# Reading a current share from a gap in bias

Two conductors in parallel share a current, but an ammeter in the lead shows only the sum. If one of them obeys an exponential law, its share can be recovered from a difference in bias.

Take a metal contact on n-type silicon at 120 K. Most of its area has a high barrier; call this the background. One circular patch, 30 µm in radius, has a barrier lower by 0.20 eV. Current enters the patch easily, but must then squeeze through the silicon beneath it, which gives the patch a sizeable series resistance. The background's resistance is only 0.056 Ω. The curves below come from a model with rough values for such a diode, in which each region has its own resistance and the two share none.

A diode's bias contains a logarithm of the current, which would hide the details. The vertical axis therefore shows what is left of the bias $V$ after subtracting $\theta\ln(I/S_p)$, the bias that a patch without resistance would need to carry the whole current $I$. Here $S_p$ is the saturation current of the patch, and $\theta=k_BT/e=10.3$ mV.

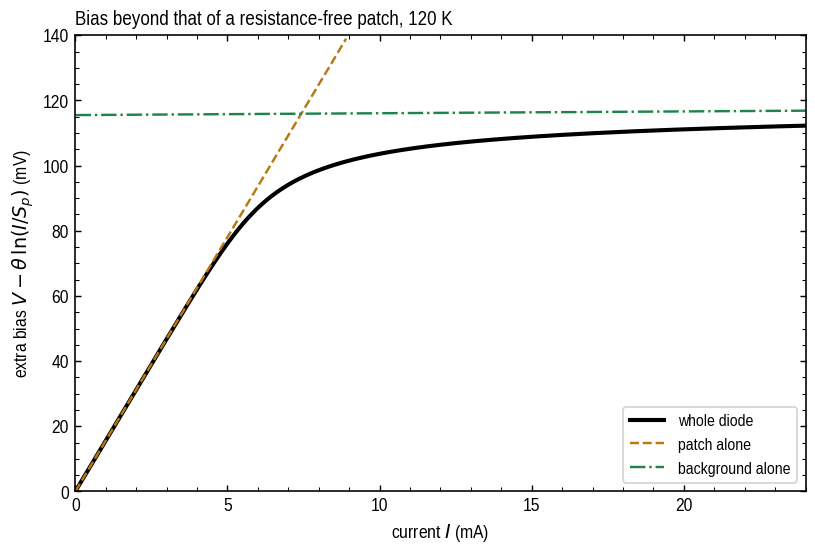

## From millivolts to milliamperes

Choose a current and move straight up. The same logarithm has been subtracted from all three curves, so the vertical distance between any two of them is a true difference in bias.

At 10 mA, the green line gives the bias needed if the background had to carry all 10 mA. The black curve gives the bias the diode actually needs, which is lower by a gap $g$. The background therefore carries less than 10 mA, and since its current falls by a factor $e$ for every $\theta$ of bias,

$$I_b \approx I\,e^{-g/\theta}, \qquad I_p = I - I_b ,$$

where $I_b$ and $I_p$ are the currents through background and patch. The background's own resistance changes $g$ by less than half a millivolt, which is finer than the graph can be read.

The black curve stands near 104 mV and the green line near 116 mV, so $g\approx12$ mV and

$$I_b \approx 10\ \text{mA}\times e^{-12/10.3} \approx 3.1\ \text{mA}, \qquad I_p\approx 6.9\ \text{mA}.$$

An error of 1 mV in the gap changes $I_b$ by about 10%.

Now repeat the steps at 20 mA. You should find that the background has become the larger carrier, while the patch current has risen only to about 8 mA.

The orange line shows why the patch gains so little. Its slope is the patch resistance; read it off before going on. Between 10 and 20 mA the black curve rises by about 7 mV. The subtracted logarithm has grown by $\theta\ln2\approx7$ mV as well, so the real bias has risen by about 14 mV. Divide this by your slope. The result is the most that the patch current can have gained, because part of the added bias must also go to the patch's junction. It comes to less than one milliampere, out of ten added to the total.

## Where the shares are equal

When each region carries half the current, $e^{-g/\theta}=\tfrac12$, and the gap between black and green must be

$$g=\theta\ln 2\approx 7\ \text{mV}.$$

You could slide along the black curve until the gap has this size. But the two curves approach each other so slowly there that a misreading of 1 mV moves the answer by about 2 mA.

The crossing of the two broken lines fixes the place better. At that point, patch and background, each taken alone, need the same bias for the same current. Connect them in parallel at that bias and each still carries that current, so the diode carries twice as much. Read the current at the crossing, double it, and go to the black curve at the doubled value. The gap up to the green line there should be the 7 mV just calculated, to within your reading error.

The equal split thus lies well to the right of the crossing, on a part of the black curve that has no visible feature. The bend comes much earlier. At 5 mA, where black is just parting from orange, the gap to green is about 40 mV and the background carries only some 2% of the current.

One caution applies to a real contact. Near the equal split, the bias has almost flattened the bands under the patch, and the exponential diode law becomes doubtful for that region. The patch currents found here are those of the model.

**Try it.** At what total current does the background carry one quarter? Work out the gap this requires, then find where the black curve lies that far below the green line.